# Site–site, pairwise-additive and Valiron–Mayer counterpoise for clusters

## 1. Premises and notation

1. A cluster consists of $N\ge2$ monomers, labelled by $C=\{1,\dots,N\}$. Every subcluster $T\subseteq C$ keeps the geometry it has in the cluster, so no deformation energy enters.
2. Each monomer has a fixed number of electrons and a fixed set of atom-centred basis functions. The basis of $B\subseteq C$ is the union of the sets of its members.
3. One electronic-structure method, with one rule for selecting the state, assigns an energy $E_T^B$ to each pair $T\subseteq B$. The monomers in $B\setminus T$ are *ghosts*: they supply basis functions, but no nuclei or electrons. By convention $E_\emptyset^B=0$.
4. One *calculation* is the evaluation of one $E_T^B$ with $T\ne\emptyset$. Counts make no use of symmetry.

Subscripts name the real monomers and superscripts the basis. The label $ij$ stands for $\{i,j\}$, and $|S|$ is the number of members of $S$. A negative interaction energy means binding relative to the frozen monomers.

The uncorrected interaction energy is

$$\Delta E_0=E_C^C-\sum_i E_i^i. \tag{1}$$

Its terms refer to different bases. Add and subtract $\sum_iE_i^C$:

$$\Delta E_0=\Big(E_C^C-\sum_iE_i^C\Big)+\sum_i\big(E_i^C-E_i^i\big). \tag{2}$$

The second sum is the change of the monomer energies caused by ghost functions. It is the basis-set superposition error of the monomers.

A counterpoise scheme replaces $\Delta E_0$ by a corrected interaction energy $\Delta E$. The corresponding corrected total energy is defined as

$$\mathcal E=\sum_iE_i^i+\Delta E. \tag{3}$$

## 2. Inclusion–exclusion and the n-body terms

Take $T\subseteq S$ and put $m=|S|-|T|$. There are $\binom mk$ sets $U$ with $T\subseteq U\subseteq S$ and $|U|=|T|+k$. By the binomial theorem,

$$\sum_{U:\,T\subseteq U\subseteq S}(-1)^{|U|-|T|}=\sum_{k=0}^m\binom mk(-1)^k=\delta_{TS}. \tag{4}$$

The same holds with the sign $(-1)^{|S|-|U|}$, because the two signs differ by the factor $(-1)^m$, which is 1 for $T=S$.

**Lemma (Möbius inversion).** For functions $f$ and $\varphi$ on the subsets of a finite set, each of the following relations, required for all $S$, implies the other:

$$f(S)=\sum_{U\subseteq S}\varphi(U),\qquad \varphi(S)=\sum_{T\subseteq S}(-1)^{|S|-|T|}f(T). \tag{5}$$

*Proof.* Insert the second relation into the right side of the first, exchange the sums and use (4):

$$\sum_{T\subseteq S}f(T)\sum_{U:\,T\subseteq U\subseteq S}(-1)^{|U|-|T|}=f(S).$$

Insert the first into the right side of the second and proceed likewise:

$$\sum_{U\subseteq S}\varphi(U)\sum_{T:\,U\subseteq T\subseteq S}(-1)^{|S|-|T|}=\varphi(S).\qquad\blacksquare$$

Fix a basis $B$. Require that the energy of each subcluster be a sum of terms belonging to its subsets:

$$E_T^B=\sum_{S\subseteq T}\varepsilon_S^B\qquad(T\subseteq B). \tag{6}$$

By the lemma this requirement has the unique solution

$$\varepsilon_S^B=\sum_{T\subseteq S}(-1)^{|S|-|T|}E_T^B. \tag{7}$$

For $|S|=n$ this is the $n$-body term of $S$ in the basis $B$. The lowest cases are $\varepsilon_\emptyset^B=0$, $\varepsilon_i^B=E_i^B$ and

$$\varepsilon_{ij}^B=E_{ij}^B-E_i^B-E_j^B,$$

$$\varepsilon_{ijk}^B=E_{ijk}^B-E_{ij}^B-E_{ik}^B-E_{jk}^B+E_i^B+E_j^B+E_k^B.$$

Any $B\supseteq S$ is admissible in (7), so a scheme has to choose one.

## 3. The three schemes

**Site–site (SS).** Drop the second sum in (2), so that every monomer is evaluated in the basis of the whole cluster:

$$\Delta E_{\rm SS}=E_C^C-\sum_iE_i^C=\sum_{|S|\ge2}\varepsilon_S^C. \tag{8}$$

The second form is (6) with $T=B=C$, less the one-body terms. The site–site scheme thus evaluates every $n$-body term in the basis of $C$.

**Pairwise additive (PA).** Find the effect of each ghost $j$ on each monomer $i$ separately, and subtract the sum of these effects from (1):

$$\Delta E_{\rm PA}=\Delta E_0-\sum_i\sum_{j\ne i}\big(E_i^{ij}-E_i^i\big). \tag{9}$$

Each $E_i^i$ occurs $N-1$ times in the double sum and once in $\Delta E_0$. Collecting terms,

$$\Delta E_{\rm PA}=E_C^C-\sum_i\sum_{j\ne i}E_i^{ij}+(N-2)\sum_iE_i^i. \tag{10}$$

**Valiron–Mayer function counterpoise (VM).** Evaluate the term of each $S$ in the basis of $S$ itself:

$$\Delta E_{\rm VM}=\sum_{|S|\ge2}\varepsilon_S^S=\sum_{|S|\ge2}\ \sum_{T\subseteq S}(-1)^{|S|-|T|}E_T^S. \tag{11}$$

Since $\varepsilon_i^i=E_i^i$, the total energy (3) is $\mathcal E_{\rm VM}=\sum_{S\ne\emptyset}\varepsilon_S^S$. The term $\varepsilon_S^S$ contains no reference to monomers outside $S$. It is therefore unchanged when such monomers are added, removed or moved.

Subtract (8) from (11). The term $S=C$ is common to both and cancels:

$$\Delta E_{\rm VM}-\Delta E_{\rm SS}=\sum_{2\le|S|\le N-1}\big(\varepsilon_S^S-\varepsilon_S^C\big). \tag{12}$$

## 4. What each scheme removes

Apply the lemma a second time, now to the ghosts. Fix a nonempty $S$ and regard $\varepsilon_S^{S\cup G}$ as a function of $G\subseteq C\setminus S$. Define the *ghost increments*

$$\xi_{S;G}=\sum_{U\subseteq G}(-1)^{|G|-|U|}\varepsilon_S^{S\cup U}. \tag{13}$$

Then (5) gives

$$\varepsilon_S^C=\sum_{G\subseteq C\setminus S}\xi_{S;G}. \tag{14}$$

In particular, $\xi_{S;\emptyset}=\varepsilon_S^S$ and $\xi_{i;j}=E_i^{ij}-E_i^i$. Insert (14) into (6) with $T=B=C$:

$$E_C^C=\sum_{S\ne\emptyset}\ \sum_{G\subseteq C\setminus S}\xi_{S;G}. \tag{15}$$

The terms with $G=\emptyset$ add up to $\mathcal E_{\rm VM}$. The others fall into three disjoint classes, with $G\subseteq C\setminus S$ throughout:

$$\Gamma_1=\sum_i\sum_{j\ne i}\xi_{i;j},\qquad \Gamma_2=\sum_i\sum_{|G|\ge2}\xi_{i;G},\qquad \Gamma_3=\sum_{|S|\ge2}\ \sum_{G\ne\emptyset}\xi_{S;G}. \tag{16}$$

- $\Gamma_1$ is the effect of single ghosts on monomers.
- $\Gamma_2$ is the nonadditive effect of several ghosts on monomers.
- $\Gamma_3$ is the effect of outside ghosts on the two-body and higher terms.

Subtracting $\sum_iE_i^i$ from (15) gives $\Delta E_0$. By (9), the pairwise-additive correction removes $\Gamma_1$ from it. By (14) with $S=\{i\}$, the second sum in (2) equals $\Gamma_1+\Gamma_2$, and this is what the site–site correction removes. Hence

$$\boxed{\begin{aligned}\Delta E_0&=\Delta E_{\rm VM}+\Gamma_3+\Gamma_2+\Gamma_1,\\ \Delta E_{\rm PA}&=\Delta E_{\rm VM}+\Gamma_3+\Gamma_2,\\ \Delta E_{\rm SS}&=\Delta E_{\rm VM}+\Gamma_3.\end{aligned}} \tag{17}$$

These identities rest on premises 1–3 and hold for any method that satisfies them.

**Two monomers.** A term of $\Gamma_2$ needs one real monomer and at least two ghosts. A term of $\Gamma_3$ needs at least two real monomers and one ghost. For $N=2$ both sums are empty, and the three schemes coincide:

$$\Delta E_{\rm SS}=\Delta E_{\rm PA}=\Delta E_{\rm VM}=E_{12}^{12}-E_1^{12}-E_2^{12}. \tag{18}$$

**Three monomers.** The sum in (12) runs over the three pairs:

$$\Delta E_{\rm SS}-\Delta E_{\rm VM}=\Gamma_3=\sum_{i<j}\big(\varepsilon_{ij}^{123}-\varepsilon_{ij}^{ij}\big). \tag{19}$$

The two schemes share the three-body term $\varepsilon_{123}^{123}$. They differ by the change of the two-body terms from the dimer basis to the trimer basis. With $j,k$ the two partners of $i$, (13) and (17) also give

$$\Delta E_{\rm PA}-\Delta E_{\rm SS}=\Gamma_2=\sum_i\big(E_i^{123}-E_i^{ij}-E_i^{ik}+E_i^i\big). \tag{20}$$

## 5. Number of calculations

**Site–site.** Equation (8) needs $E_C^C$ and the $N$ energies $E_i^C$. The total energy (3) needs the $N$ energies $E_i^i$ as well.

**Pairwise additive.** Equation (10) needs $E_C^C$, the $N(N-1)$ energies $E_i^{ij}$ and the $N$ energies $E_i^i$, together $N^2+1$. For $N=2$ the $E_i^i$ drop out of $\Delta E_{\rm PA}$ but remain in $\mathcal E_{\rm PA}$.

**Valiron–Mayer.** In $\mathcal E_{\rm VM}$ each pair $(T,S)$ with $\emptyset\ne T\subseteq S$ occurs once, with coefficient $\pm1$, so nothing cancels. There are $\binom Ns$ sets $S$ of size $s$, each with $2^s-1$ nonempty subsets. By the binomial theorem,

$$\sum_{s=1}^N\binom Ns\,(2^s-1)=(3^N-1)-(2^N-1)=3^N-2^N. \tag{21}$$

The interaction energy (11) omits the $N$ calculations with $s=1$.

| Scheme | Interaction energy $\Delta E$ | Total energy $\mathcal E$ |
|---|---|---|
| SS | $N+1$ | $2N+1$ |
| PA | $N^2+1$ for $N\ge3$; 3 for $N=2$ | $N^2+1$ |
| VM | $3^N-2^N-N$ | $3^N-2^N$ |

For $N=2$ every row gives 3 and 5, as (18) requires.

## 6. Signs and the basis-set limit

**Signs.** Add the premise that the method is variational: $E_T^B$ is the minimum of a fixed energy functional over a set of trial states that grows with $B$. Then

$$E_T^{B'}\le E_T^B\qquad\text{for }B\subseteq B'. \tag{22}$$

Every bracket in the double sum of (9) and in the second sum of (2) is then nonpositive. So $\Gamma_1\le0$ and $\Gamma_1+\Gamma_2\le0$, that is,

$$\Delta E_{\rm PA}\ge\Delta E_0,\qquad \Delta E_{\rm SS}\ge\Delta E_0. \tag{23}$$

Condition (22) does not fix the sign of $\Gamma_3$. Take $N=3$ and start from energies independent of $B$, for which $\Gamma_3=0$. Lowering $E_{12}^{123}$ by $\eta>0$ makes (19) equal to $-\eta$. Lowering $E_1^{123}$ by $\eta$ instead makes it $+2\eta$. Both changes respect (22).

**Limit.** Suppose that along a sequence of monomer basis sets each $E_T^B$ tends to a value $E_T^\infty$ independent of $B$. By (7), $\varepsilon_S^B$ tends to a value $\varepsilon_S^\infty$ independent of $B$. By (13) and (4), for $G\ne\emptyset$,

$$\xi_{S;G}\to\varepsilon_S^\infty\sum_{U\subseteq G}(-1)^{|G|-|U|}=0.$$

The three finite sums (16) therefore vanish in the limit. All four interaction energies tend to $E_C^\infty-\sum_iE_i^\infty$.

Agreement of the schemes does not imply that the limit has been reached. Let $E_T^B=E_T^\infty+c_T$, with errors $c_T$ independent of $B$. The same argument gives $\Gamma_1=\Gamma_2=\Gamma_3=0$, yet each scheme is in error by $c_C-\sum_ic_i$. The spread among the schemes is thus no bound on the basis-set error.

## 7. Illustration: model (H₂)₃ and (H₂)₄

**Geometry.** Place the centres of four H₂ molecules at the vertices of a regular tetrahedron of edge $L$, with bonds of length $\ell$ pointing radially. The nuclei lie at distances $L\sqrt{3/8}\pm\ell/2$ from the origin, along the directions $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. The trimer consists of any three of the molecules.

The symmetry operations of the tetrahedron realise every permutation of the molecules. Hence $E_T^B=E(t,b)$, with $t=|T|$ and $b=|B|$. With $s=|S|$ and $g=|G|$, equations (7) and (13) become

$$\varepsilon(s,b)=\sum_{t=1}^s(-1)^{s-t}\binom st E(t,b),\qquad \xi(s,g)=\sum_{u=0}^g(-1)^{g-u}\binom gu\,\varepsilon(s,s+u).$$

Each $\xi(s,g)$ occurs $\binom Ns\binom{N-s}g$ times in (15), which gives:

| Sum | $N=3$ | $N=4$ |
|---|---|---|
| $\Delta E_{\rm VM}$ | $3\xi(2,0)+\xi(3,0)$ | $6\xi(2,0)+4\xi(3,0)+\xi(4,0)$ |
| $\Gamma_1$ | $6\xi(1,1)$ | $12\xi(1,1)$ |
| $\Gamma_2$ | $3\xi(1,2)$ | $12\xi(1,2)+4\xi(1,3)$ |
| $\Gamma_3$ | $3\xi(2,1)$ | $12\xi(2,1)+6\xi(2,2)+4\xi(3,1)$ |

**Model.** Use atomic units (bohr $a_0$, hartree $E_{\rm h}$). Each real molecule supplies two electrons, and the electrons do not interact. Each real nucleus $A$ is represented by a Gaussian well, and the wells do not interact. The one-electron Hamiltonian is

$$\hat h_T=-\tfrac12\nabla^2-V_0\sum_{A\in T}e^{-\beta|\mathbf r-\mathbf R_A|^2}.$$

Every nuclear site of $B$, real or ghost, carries one function $\chi_\mu=(2\alpha/\pi)^{3/4}e^{-\alpha|\mathbf r-\mathbf R_\mu|^2}$.

The assumed parameters are $\ell$ = 1.4 $a_0$, $L$ = 5 $a_0$, $V_0$ = 2.5 $E_{\rm h}$, $\beta$ = 1 $a_0^{-2}$ and $\alpha$ = 0.4 $a_0^{-2}$. All energies below belong to this model, not to real hydrogen clusters.

Put $d_{\mu\nu}=|\mathbf R_\mu-\mathbf R_\nu|$ and $\mathbf P_{\mu\nu}=(\mathbf R_\mu+\mathbf R_\nu)/2$. Completing the square gives

$$\chi_\mu\chi_\nu=(2\alpha/\pi)^{3/2}\,e^{-\alpha d_{\mu\nu}^2/2}\,e^{-2\alpha|\mathbf r-\mathbf P_{\mu\nu}|^2}.$$

Gaussian integration then yields the overlap, kinetic and well matrices:

$$O_{\mu\nu}=e^{-\alpha d_{\mu\nu}^2/2},\qquad K_{\mu\nu}=\frac\alpha2\big(3-\alpha d_{\mu\nu}^2\big)O_{\mu\nu},$$

$$W^A_{\mu\nu}=-V_0\Big(\frac{2\alpha}{2\alpha+\beta}\Big)^{3/2}O_{\mu\nu}\exp\Big(-\frac{2\alpha\beta}{2\alpha+\beta}\,|\mathbf P_{\mu\nu}-\mathbf R_A|^2\Big).$$

Solve $\big(K+\sum_{A\in T}W^A\big)\mathbf v=\lambda\,O\,\mathbf v$ in the $2b$ functions of $B$. Double occupation of the lowest $t$ orbitals gives $E(t,b)=2\sum_{k=1}^t\lambda_k$. By the min–max theorem no $\lambda_k$ rises when functions are added, so (22) holds.

**Energies.** The monomer has $E(1,1)$ = -1.141492 $E_{\rm h}$. The table lists $E(t,b)-t\,E(1,1)$ in meV. Each row falls with $b$, in accord with (22).

| $t$ | $b=1$ | $b=2$ | $b=3$ | $b=4$ |
|---|---|---|---|---|
| 1 | 0 | -3.6805 | -7.3480 | -11.0033 |
| 2 | – | -33.5895 | -40.4824 | -47.3425 |
| 3 | – | – | -98.7118 | -108.3503 |
| 4 | – | – | – | -193.4789 |

The increments $\xi(s,g)$ in meV, formed from the unrounded energies, are:

| $s$ | $g=0$ | $g=1$ | $g=2$ | $g=3$ |
|---|---|---|---|---|
| 1 | $E(1,1)$ | −3.680 | 0.01296 | −7.43 × 10⁻⁴ |
| 2 | −26.228 | 0.4421 | 0.00842 | – |
| 3 | 0.6913 | −0.0242 | – | – |
| 4 | −0.119 | – | – | – |

**Results.** Equations (1), (9), (8) and (11) give the interaction energies. The counts are those of Section 5 for $\Delta E$, without symmetry.

| Scheme | (H₂)₃: $\Delta E$ / meV | Calculations | (H₂)₄: $\Delta E$ / meV | Calculations |
|---|---|---|---|---|
| Uncorrected | -98.712 | 4 | -193.479 | 5 |
| PA | -76.629 | 10 | -149.313 | 17 |
| SS | -76.668 | 4 | -149.466 | 5 |
| VM | -77.994 | 16 | -154.725 | 61 |

The PA and SS values lie above the uncorrected ones, as (23) requires. By (17), each row minus the next gives $\Gamma_1$, $\Gamma_2$ and $\Gamma_3$ in turn:

| Cluster | $\Gamma_1$ / meV | $\Gamma_2$ / meV | $\Gamma_3$ / meV |
|---|---|---|---|
| (H₂)₃ | -22.083 | 0.039 | 1.326 |
| (H₂)₄ | -44.166 | 0.153 | 5.259 |

In both model clusters $\Gamma_1$ is the largest of the three in magnitude.

The energy per real molecule falls almost in proportion to the number $g$ of ghosts, as the plot of $[E(t,t+g)-E(t,t)]/t$ at $L$ = 5 $a_0$ shows. The monomer points nearly coincide with the line $g\,\xi(1,1)$ of additive single-ghost effects, so $\Gamma_2$ is small. The dimer and trimer points lie above the line, mainly because of the positive increment $\xi(2,1)$ = 0.4421 meV, which dominates $\Gamma_3$.

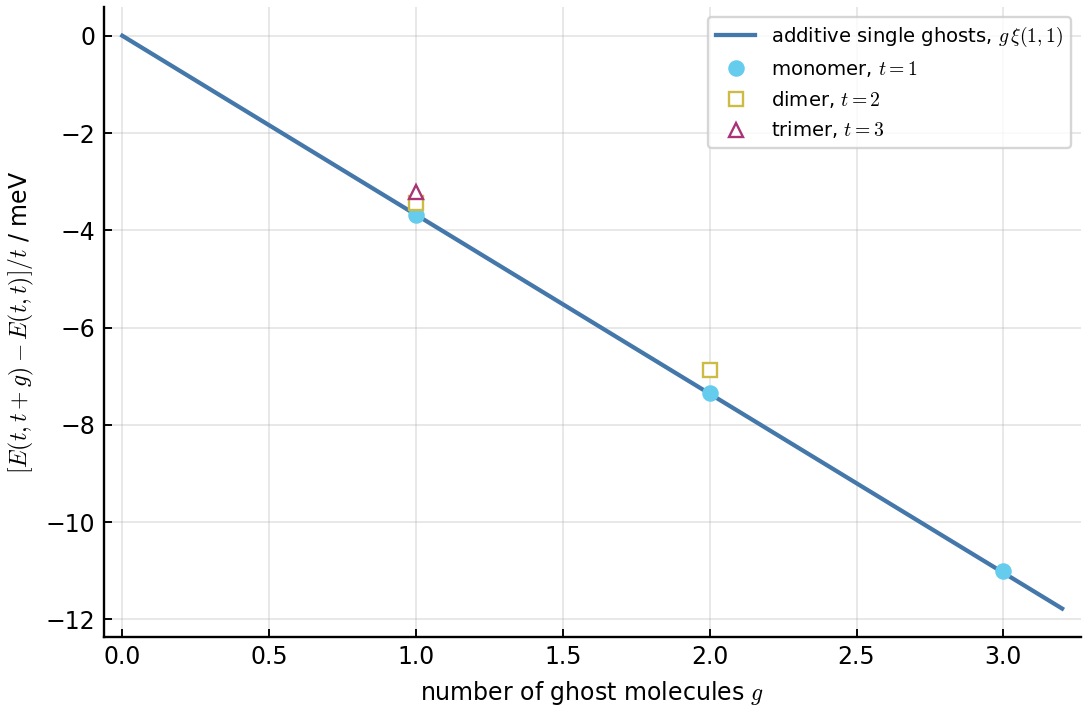

In the trimer, each two-body term changes from -26.2285 meV in the dimer basis to -25.7864 meV in the trimer basis. Three times this change is $\Delta E_{\rm SS}-\Delta E_{\rm VM}$ = 1.326 meV, as (19) states.

In the tetramer, passing to the full basis changes the six two-body terms by a total of 5.356 meV and the four three-body terms by a total of -0.097 meV. By (12), these add up to $\Delta E_{\rm SS}-\Delta E_{\rm VM}$ = 5.259 meV.